\section*{CCSD(2)-F12 in a three-state model of the beryllium valence shell}

CCSD(2)-F12 adds to the coupled-cluster singles and doubles (CCSD) energy a second-order correction from geminals, which are two-electron functions that depend explicitly on the interelectronic distance $r_{12}$. We derive this correction in a model with three states, diagonalise the same model in closed form, and compare with the many-electron formula. At each \textbf{Predict}, write down an answer before reading on. We use atomic units and real orbitals.

\subsection*{1. The three states}

Two electrons move outside a frozen $1s^2$ core, with the Hamiltonian $H=h_1+h_2+1/r_{12}$. The spherically symmetric operator $h$ contains the kinetic energy and the field of the nucleus and core. The orbital basis for the two electrons consists of one $2s$ orbital $s$ and three $2p$ orbitals $p_x,p_y,p_z$. The Fock operator is $F=h+u$, where $u$ is the Coulomb and exchange field of the $2s^2$ pair, and $\varepsilon=\langle s|F|s\rangle$.

\textbf{Predict.} How many even-parity $^1S$ states does this basis hold? Can single excitations contribute?

\textbf{Answer.} A product of $s$ and $p$ has odd parity, so single excitations drop out. Two states remain, the reference and one double excitation, with spatial parts
\begin{equation}
|0\rangle=s(1)s(2),\qquad
|D\rangle=\frac{1}{\sqrt3}\sum_{k=x,y,z}p_k(1)p_k(2).
\end{equation}

For the third state take a correlation factor $f(r_{12})$ with slope $f'(0)=1$. Let $\mathcal O$ project on the occupied orbitals, $1s$ and $2s$, and let $\mathcal V$ project on the $2p$ orbitals. The geminal is
\begin{equation}
|G\rangle=Q_{12}f(r_{12})|0\rangle,\qquad
Q_{12}=(1-\mathcal O_1)(1-\mathcal O_2)-\mathcal V_1\mathcal V_2 .
\label{geminal}
\end{equation}
The projector $Q_{12}$ annihilates $|0\rangle$ and $|D\rangle$, so $|G\rangle$ is orthogonal to both. We leave it unnormalised, with $X=\langle G|G\rangle$. With the reference energy $\langle0|H|0\rangle$ as the zero of energy, the Hamiltonian and overlap matrices in the order $0,D,G$ are
\begin{equation}
H=\begin{pmatrix}0&K&V\\K&\Delta&W\\V&W&M\end{pmatrix},\qquad
S=\begin{pmatrix}1&0&0\\0&1&0\\0&0&X\end{pmatrix}.
\label{model}
\end{equation}
We take $K>0$ and $\Delta\ge0$. Near degeneracy of $2s$ and $2p$ means here that the gap $\Delta$ is comparable to the coupling $K$.

\textbf{Predict.} Which of the couplings $V$ and $W$ can receive a contribution from a one-electron operator?

\textbf{Answer.} A one-electron operator acting on $|0\rangle$ leaves one electron in $s$, and $Q_{12}$ removes such a function. Hence $V=\langle G|r_{12}^{-1}|0\rangle$. Acting on $|D\rangle$, it can move one electron out of the orbital basis while the other stays in $2p$, and $Q_{12}$ keeps that function. Writing $h=F-u$ gives
\begin{equation}
\begin{gathered}
W=V_D+C+\rho,\qquad V_D=\langle G|r_{12}^{-1}|D\rangle,\\
C=\langle G|F_1+F_2|D\rangle,\qquad \rho=-\langle G|u_1+u_2|D\rangle .
\end{gathered}
\end{equation}
Here $V_D$ is the ladder term, in which the two excited electrons scatter off each other, and $C$ is the Fock coupling. The ring term $\rho$ is the interaction of an excited electron with the $2s$ holes. The model assumes $\rho=0$, so that $W=V_D+C$.

\subsection*{2. The transformed Hamiltonian}

Neither $|D\rangle$ nor $|G\rangle$ contains a $2s$ electron to excite, so on the three states the cluster operator is $T=t|D\rangle\langle0|$. It satisfies $T^2=0$, and the similarity-transformed Hamiltonian is $\bar H=e^{-T}He^{T}=(1-T)H(1+T)$.

\textbf{Predict.} What does the transformation do to the element $V$ in the lower left corner of $H$? Does the upper right corner change in the same way?

\textbf{Answer.} Multiplying by $1+T$ on the right adds $t$ times the second column to the first. Multiplying by $1-T$ on the left subtracts $t$ times the first row from the second. Therefore
\begin{equation}
\bar H=\begin{pmatrix}
Kt&K&V\\
K+\Delta t-Kt^2&\Delta-Kt&Y\\
\tilde V&W&M
\end{pmatrix},
\label{hbar}
\end{equation}
with
\begin{equation}
\tilde V=V+V_Dt+Ct,\qquad Y=W-tV .
\label{dressed}
\end{equation}
The lower corner has become the dressed coupling $\tilde V$, while the upper corner is still $V$. The matrix $\bar H$ is not symmetric, so we need both its left and its right eigenvectors.

Call the span of $|0\rangle$ and $|D\rangle$ the CCSD space $P$. The CCSD equation is $\langle D|\bar H|0\rangle=K+\Delta t-Kt^2=0$. Its root of lower energy and the CCSD correlation energy $E_0$ are
\begin{equation}
t=-\frac{K}{(\Delta+\Omega)/2},\qquad E_0=Kt,\qquad
\Omega=2\sqrt{(\Delta/2)^2+K^2}=\Delta-2tK .
\label{ccsd}
\end{equation}
The amplitude falls steadily from $0$ to $-1$ as $\Delta$ decreases from infinity to zero. The block $\bar H_{PP}$ is now triangular, with eigenvalues $E_0$ and $E_0+\Omega$, and its right eigenvector for $E_0$ is $(1,0)^{\mathsf T}$.

Write the left eigenvector as $\langle0|(1+\Lambda)=(1,\lambda)$, where $\Lambda=\lambda|0\rangle\langle D|$. Its product with the right eigenvector is 1.

\textbf{Predict.} The choice $\Lambda=T^\dagger$ would mean $\lambda=t$. Is the true $|\lambda|$ larger or smaller than $|t|$?

\textbf{Answer.} The second column of the left eigenvalue equation reads $K+\lambda(\Delta-Kt)=\lambda Kt$, so $\lambda=-K/\Omega$. The CCSD equation gives $\Delta=K(t^2-1)/t$, and thus $\Omega=-K(1+t^2)/t$. It follows that
\begin{equation}
\lambda=Zt,\qquad Z=\frac{1}{1+t^2}=1-\lambda t .
\label{lambda}
\end{equation}
The left amplitude is smaller by the factor $Z$, which is the weight of the reference in the normalised CCSD state $\sqrt Z\,(|0\rangle+t|D\rangle)$.

\subsection*{3. L\"owdin partitioning}

Split an eigenvector of $\bar Hx=ESx$ into its part $x_P$ in the CCSD space and its geminal coefficient $x_G$. For $M-EX\ne0$, the last row gives $x_G=-(M-EX)^{-1}\bar H_{GP}x_P$. Inserting this into the first two rows eliminates the geminal:
\begin{equation}
\left[\bar H_{PP}-\bar H_{PG}\,(M-EX)^{-1}\,\bar H_{GP}\right]x_P=E\,x_P .
\label{lowdin}
\end{equation}

To expand this equation we must choose a zeroth order. In $P$ we keep the whole block $\bar H_{PP}$. For the geminal we replace the denominator at $E=E_0$, which is $A=M-E_0X$, by its Fock-operator counterpart
\begin{equation}
\tilde B=\langle G|F_1+F_2-2\varepsilon|G\rangle=B-2\varepsilon X,\qquad
B=\langle G|F_1+F_2|G\rangle .
\label{btilde}
\end{equation}
We assume $A>0$ and $\tilde B>0$. The blocks $\bar H_{PG}$ and $\bar H_{GP}$ and the difference $A-\tilde B$ count as first order.

\textbf{Predict.} At which order does the energy first change, and between which two vectors is the perturbation evaluated?

\textbf{Answer.} The second term in the bracket of Eq.~\eqref{lowdin} contains two couplings, so it starts at second order. Since $\Omega>0$, the eigenvalue $E_0$ is nondegenerate, and its leading shift is that term taken between $(1,\lambda)$ and $(1,0)^{\mathsf T}$. Changes of the denominator enter at higher order, which leaves
\begin{equation}
\delta E_\Lambda=-\frac{LR}{\tilde B},\qquad
L=\langle0|(1+\Lambda)\bar H|G\rangle,\qquad
R=\langle G|\bar H|0\rangle .
\label{second}
\end{equation}

\textbf{Predict.} Equation~\eqref{hbar} shows that $R=\tilde V$. Use its last column and Eq.~\eqref{lambda} to express $L$ through $\tilde V$.

\textbf{Answer.} The last column gives
\begin{equation}
L=V+\lambda W-\lambda tV=Z\,(V+tW)=Z\tilde V .
\label{left}
\end{equation}
The left and right couplings are proportional, and the second-order energy of the model is
\begin{equation}
\delta E_\Lambda=-\frac{\tilde V^2}{(1+t^2)\,\tilde B}.
\label{elambda}
\end{equation}

\subsection*{4. Ladder terms and $\Lambda=T^\dagger$}

Two further steps define the working form of CCSD(2)-F12. The first is the ladder approximation. It keeps, in each of $L$ and $R$, the bare coupling $V$ and the ladder and Fock terms that are linear in one amplitude. In the model this leaves $R$ unchanged, because $\rho=0$, and it removes the product $-\lambda tV$ from $L$. The second step sets $\Lambda=T^\dagger$, that is, $\lambda=t$.

\textbf{Predict.} By what factor do the two steps together change the correction? What is that factor at degeneracy?

\textbf{Answer.} The left coupling becomes $V+t(V_D+C)=\tilde V$, equal to the right one. Hence
\begin{equation}
\delta E_{\rm lad}=-\frac{\tilde V^2}{\tilde B}=(1+t^2)\,\delta E_\Lambda .
\label{ladder}
\end{equation}
The factor $1+t^2$ tends to unity for a wide gap and doubles the correction at $\Delta=0$. Near degeneracy therefore magnifies the effect of these two steps in the model.

\subsection*{5. Fixed amplitudes}

Equation~\eqref{second} is the stationary value of a function of a right geminal amplitude $c$ and a left one $\bar c$,
\begin{equation}
\mathcal L(\bar c,c)=\bar cR+Lc+\bar c\,\tilde B\,c .
\end{equation}
Indeed, its derivatives vanish at $c=-R/\tilde B$ and $\bar c=-L/\tilde B$, where it equals $-LR/\tilde B$. When $L=R=\tilde V$ the two stationary amplitudes coincide. Setting $\bar c=c$ then gives the fixed-amplitude energy
\begin{equation}
\delta E[c]=2c\tilde V+c^2\tilde B ,
\label{fixed}
\end{equation}
which can be evaluated at any chosen $c$.

We choose $c$ from Kato's cusp condition for a singlet: at $r_{12}=0$, the spherically averaged derivative $\partial\Psi/\partial r_{12}$ equals $\Psi/2$. Apply it to
\begin{equation}
|\Psi_c\rangle=|0\rangle+t|D\rangle+c|G\rangle .
\end{equation}
The first two terms, and the pieces that $Q_{12}$ subtracts in Eq.~\eqref{geminal}, are finite sums of products of one-electron functions. Away from the nucleus they have no term linear in $r_{12}$ after spherical averaging. The slope at coalescence is thus $c\,f'(0)\,s^2=c\,s^2$. Taking the reference value $s^2$ for $\Psi$ on the other side of the condition gives $c=1/2$.

\textbf{Predict.} Can fixing $c$ push the energy below $\delta E_{\rm lad}$? Can it make the correction positive?

\textbf{Answer.} Completing the square gives
\begin{equation}
\delta E[c]=\delta E_{\rm lad}+\tilde B\,(c-c_*)^2,\qquad c_*=-\tilde V/\tilde B .
\label{square}
\end{equation}
Because $\tilde B>0$, the energy cannot fall below $\delta E_{\rm lad}$, and its error is quadratic in the error of $c$. For $c=1/2$ we have $\delta E[1/2]=\tilde V+\tilde B/4$, which is positive when $c_*<1/4$.

The expectation value of $H$ in $\Psi_c$ shows where the factor $1+t^2$ comes from. The vector $|0\rangle+t|D\rangle$ is an eigenvector of $H_{PP}$ with eigenvalue $E_0$, and its coupling to $|G\rangle$ is $V+tW=\tilde V$. Therefore
\begin{equation}
\frac{\langle\Psi_c|H|\Psi_c\rangle}{\langle\Psi_c|\Psi_c\rangle}-E_0
=\frac{2c\tilde V+c^2A}{1+t^2+c^2X}.
\label{rayleigh}
\end{equation}
Equation~\eqref{fixed} is this numerator with $\tilde B$ in place of $A$. The true $\Lambda$ supplies the CCSD part $1+t^2$ of the norm, and the two steps of Section 4 remove it again.

\subsection*{6. Full solution of the model}

The transformation by $e^T$ leaves $S$ and the eigenvalues unchanged, so we may diagonalise Eq.~\eqref{model} directly. The normalised eigenvectors of $H_{PP}$ are $\sqrt Z\,(|0\rangle+t|D\rangle)$ and $\sqrt Z\,(|D\rangle-t|0\rangle)$, with energies $E_0$ and $E_0+\Omega$.

\textbf{Predict.} Which combinations of $V$ and $W$ couple these two states to the geminal?

\textbf{Answer.} The couplings are $\sqrt Z\,\tilde V$ and $\sqrt Z\,Y$, with the two quantities of Eq.~\eqref{dressed}. For $E=E_0+\delta$, eliminating both states from the secular equation gives
\begin{equation}
\delta=-\frac{Z\tilde V^2}{A-\delta X-ZY^2/(\Omega-\delta)} .
\label{implicit}
\end{equation}
The last two terms of the denominator are of second order in the geminal couplings. Dropping them gives
\begin{equation}
\delta E_A=-Z\tilde V^2/A ,
\label{ea}
\end{equation}
and replacing $A$ by $\tilde B$ recovers Eq.~\eqref{elambda} without any use of $\Lambda$.

Clearing the denominators in Eq.~\eqref{implicit} and using $Z(\tilde V^2+Y^2)=V^2+W^2$ gives the cubic $\delta^3-\alpha_1\delta^2+\alpha_2\delta+\alpha_3=0$, where
\begin{equation}
\alpha_1=\frac AX+\Omega,\qquad
\alpha_2=\frac{A\Omega-V^2-W^2}{X},\qquad
\alpha_3=\frac{Z\tilde V^2\Omega}{X}.
\end{equation}
Define $\beta=\frac13\sqrt{\alpha_1^2-3\alpha_2}$ and $q=\alpha_3+\alpha_1\alpha_2/3-2\alpha_1^3/27$. The substitution $\delta=\alpha_1/3+2\beta\cos\theta$ turns the cubic into $\cos3\theta=-q/(2\beta^3)$, and the lowest root is
\begin{equation}
\delta_{\rm full}=\frac{\alpha_1}{3}+2\beta\cos\left[\frac13\arccos\left(-\frac{q}{2\beta^3}\right)+\frac{2\pi}{3}\right].
\label{full}
\end{equation}
By the Rayleigh--Ritz principle, adding a basis state cannot raise the lowest eigenvalue, so $\delta_{\rm full}\le0$.

\subsection*{7. Numbers}

All matrix elements in this section are assumed parameters, and the results belong to the model and not to the beryllium atom. In atomic units, the orbital space has $K=0.12$, $\Delta=0.32$ and $\varepsilon=-0.30$. The geminal couplings are $V=-0.010$, $V_D=-0.008$ and $C=-0.001$. The diagonal geminal elements are $X=0.010$, $B=0.010$ and $M=0.013$. Energy corrections are quoted in millihartree, m$E_{\rm h}$.

Equations~\eqref{ccsd} and \eqref{lambda} give $t=-0.333$, $\lambda=-0.300$, $Z=0.900$ and $E_0=-40.0$ m$E_{\rm h}$. The two denominators are $\tilde B=0.0160$ and $A=0.0134$.

\textbf{Predict.} Here $t$, $V$ and $W$ are all negative. Does the dressing strengthen or weaken the coupling to the geminal?

\textbf{Answer.} The product $tW$ is positive and cancels part of $V$, leaving $\tilde V=-0.0070$. The paths from $2s^2$ and from $2p^2$ into the geminal interfere destructively. The optimal amplitude is $c_*=0.4375$, and the successive approximations give the following corrections.

\begin{center}
\begin{tabular}{llr}
\hline
Treatment & Formula & m$E_{\rm h}$\\
\hline
Full diagonalisation & Eq.~\eqref{full} & $-3.368$\\
Second order, denominator $A$ & Eq.~\eqref{ea} & $-3.291$\\
Second order, denominator $\tilde B$ & Eq.~\eqref{elambda} & $-2.756$\\
Ladder terms, $\Lambda=T^\dagger$ & Eq.~\eqref{ladder} & $-3.062$\\
The same with $c=1/2$ & Eq.~\eqref{fixed} & $-3.000$\\
No dressing & $-V^2/\tilde B$ & $-6.250$\\
\hline
\end{tabular}
\end{center}

Omitting the dressing gives 1.86 times the full correction, the largest error in the table. Fixing $c=1/2$ costs 0.0625 m$E_{\rm h}$ relative to the optimal amplitude, as Eq.~\eqref{square} requires.

\textbf{Predict.} The ladder result contains more approximations than $\delta E_\Lambda$, yet it lies closer to $\delta_{\rm full}$. Why?

\textbf{Answer.} Its ratio to the full correction is a product of three factors,
\begin{equation}
\frac{\delta E_{\rm lad}}{\delta_{\rm full}}
=\frac{\delta E_A}{\delta_{\rm full}}\cdot\frac{A}{\tilde B}\cdot(1+t^2)
=0.977\times0.838\times1.111=0.909.
\end{equation}
Truncation at second order and the Fock denominator both reduce the magnitude for these parameters. The missing norm increases it, so the errors partly cancel.

\textbf{Predict.} Now close the gap $\Delta$ with all other assumed parameters held fixed. Does the cancellation survive? Does $c=1/2$ remain close to the optimum?

\textbf{Answer.} The next table adds three assumed gaps to the original one, with the four corrections in m$E_{\rm h}$.

\begin{center}
\begin{tabular}{rrrrrrr}
\hline
$\Delta$ & $t$ & $c_*$ & $\delta_{\rm full}$ & $\delta E_\Lambda$ & $\delta E_{\rm lad}$ & $\delta E[1/2]$\\
\hline
0.70 & $-0.167$ & $0.531$ & $-5.364$ & $-4.394$ & $-4.516$ & $-4.500$\\
0.32 & $-0.333$ & $0.438$ & $-3.368$ & $-2.756$ & $-3.062$ & $-3.000$\\
0.18 & $-0.500$ & $0.344$ & $-1.847$ & $-1.512$ & $-1.891$ & $-1.500$\\
0 & $-1.000$ & $0.062$ & $-0.037$ & $-0.031$ & $-0.062$ & $3.000$\\
\hline
\end{tabular}
\end{center}

At $\Delta=0$ the ladder result is twice $\delta E_\Lambda$. It lies below $\delta_{\rm full}$ and is now the less accurate of the two, so it is not a variational bound on the full correction.

The optimal amplitude shrinks as the gap closes, whereas $c=1/2$ was fixed from the reference alone and does not respond to $t$. The fixed-amplitude correction vanishes where $V+tW=-\tilde B/4$, that is, at
\begin{equation}
t_{\rm c}=-\frac{V+\tilde B/4}{W}=-0.667,\qquad
\Delta_{\rm c}=\frac{K(t_{\rm c}^2-1)}{t_{\rm c}}=0.100.
\end{equation}
For smaller gaps it is positive, although $\delta_{\rm full}\le0$.

As the gap closes, the fixed-amplitude curve leaves the ladder curve, crosses zero at $\Delta_{\rm c}$ and climbs to 3.0 m$E_{\rm h}$, while the other three corrections shrink almost to zero but stay negative. The figure plots the four corrections of the last table against $\Delta$, with $K=0.12$ and all other assumed parameters held fixed. The ladder curve lies above $\delta_{\rm full}$ for wide gaps and passes below it for narrow ones, where the factor $1+t^2$ outweighs the other two errors.

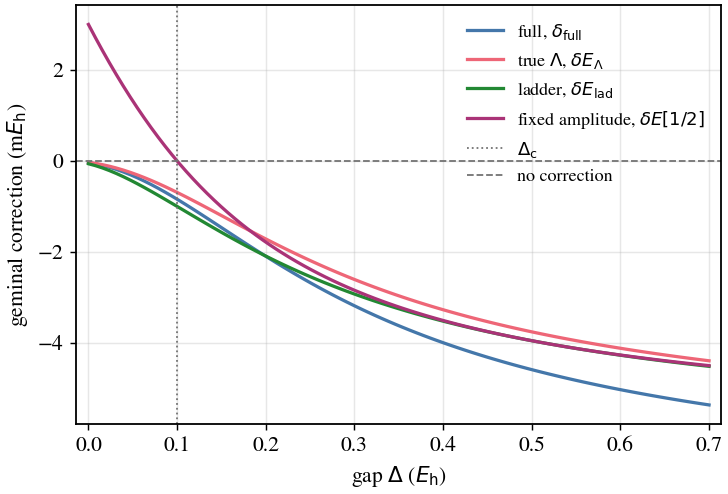

\subsection*{8. Comparison with the general statement}

For many electrons, let $i,j,k,l$ label correlated occupied canonical spin orbitals with energies $\varepsilon_i$. Let $a,b$ label the virtual spin orbitals of the basis, on which $\mathcal V$ now projects. The kets $|ij\rangle$ and $|ab\rangle$ are normalised two-electron determinants. The geminals are $|G_x\rangle=Q_{12}f|kl\rangle$, with $x$ running over the pairs $k<l$, and $|G_x^{ij}\rangle$ is the reference with the pair $ij$ replaced by $G_x$.

The space $P$ holds the reference, the singles and the doubles. The CCSD equations make $|0\rangle$ a right eigenvector of $\bar H_{PP}$, and the equations for $\Lambda$ make $\langle0|(1+\Lambda)$ the left one. We assume that their eigenvalue $E_0$ is nondegenerate. As the zeroth order in the geminal space we take $E_0$ plus the Fock operator measured from its reference value.

\textbf{Predict.} What replaces the number $\tilde B$, and does it couple different occupied pairs?

\textbf{Answer.} The Fock operator is diagonal among canonical occupied orbitals, so each pair has its own matrix
\begin{equation}
\begin{gathered}
\tilde B^{ij}=B-(\varepsilon_i+\varepsilon_j)X,\\
B_{xy}=\langle G_x|F_1+F_2|G_y\rangle,\qquad X_{xy}=\langle G_x|G_y\rangle ,
\end{gathered}
\end{equation}
which we assume to be positive definite. The elimination of Section 3 applies to blocks as it does to numbers, and gives
\begin{equation}
\delta E_\Lambda=-\sum_{i<j}\sum_{xy}\langle0|(1+\Lambda)\bar H|G_x^{ij}\rangle
\left[(\tilde B^{ij})^{-1}\right]_{xy}\langle G_y^{ij}|\bar H|0\rangle .
\label{general}
\end{equation}

The ladder approximation keeps the bare coupling and the terms linear in one doubles amplitude in which $r_{12}^{-1}$ or $F_1+F_2$ acts on the two excited electrons. It discards ring terms, terms with singles and products of amplitudes. With $\Lambda=T^\dagger$ and doubles amplitudes $t_{ab}^{ij}$, both outer factors of Eq.~\eqref{general} become
\begin{equation}
\tilde V_x^{ij}=V_x^{ij}+\sum_{a<b}\left(V_x^{ab}+C_x^{ab}\right)t_{ab}^{ij},
\label{generalv}
\end{equation}
where $V_x^{ij}=\langle G_x|r_{12}^{-1}|ij\rangle$, $V_x^{ab}=\langle G_x|r_{12}^{-1}|ab\rangle$ and $C_x^{ab}=\langle G_x|F_1+F_2|ab\rangle$. The argument of Section 5, applied to each pair with a fixed amplitude vector $c^{ij}$, gives the CCSD(2)-F12 correction
\begin{equation}
\delta E=\sum_{i<j}\left[2\,(c^{ij})^{\mathsf T}\tilde V^{ij}+(c^{ij})^{\mathsf T}\tilde B^{ij}c^{ij}\right].
\label{generalfixed}
\end{equation}

\textbf{Predict.} Reduce these equations to the model. Which result of the model needed more than the general premises?

\textbf{Answer.} There is one correlated pair, $2s^2$, with $\varepsilon_i+\varepsilon_j=2\varepsilon$ and one geminal. Each of the three determinants $p_k^2$ has the amplitude $t/\sqrt3$, so the sum in Eq.~\eqref{generalv} is $(V_D+C)t$. Equations~\eqref{general}, \eqref{generalv} and \eqref{generalfixed} then become Eqs.~\eqref{second}, \eqref{dressed} and \eqref{fixed}. The relation $\delta E_{\rm lad}=(1+t^2)\,\delta E_\Lambda$ needed more: it used $T^2=0$ and $T|G\rangle=0$, which hold for the two-electron model, together with the absence of singles and the assumption $\rho=0$.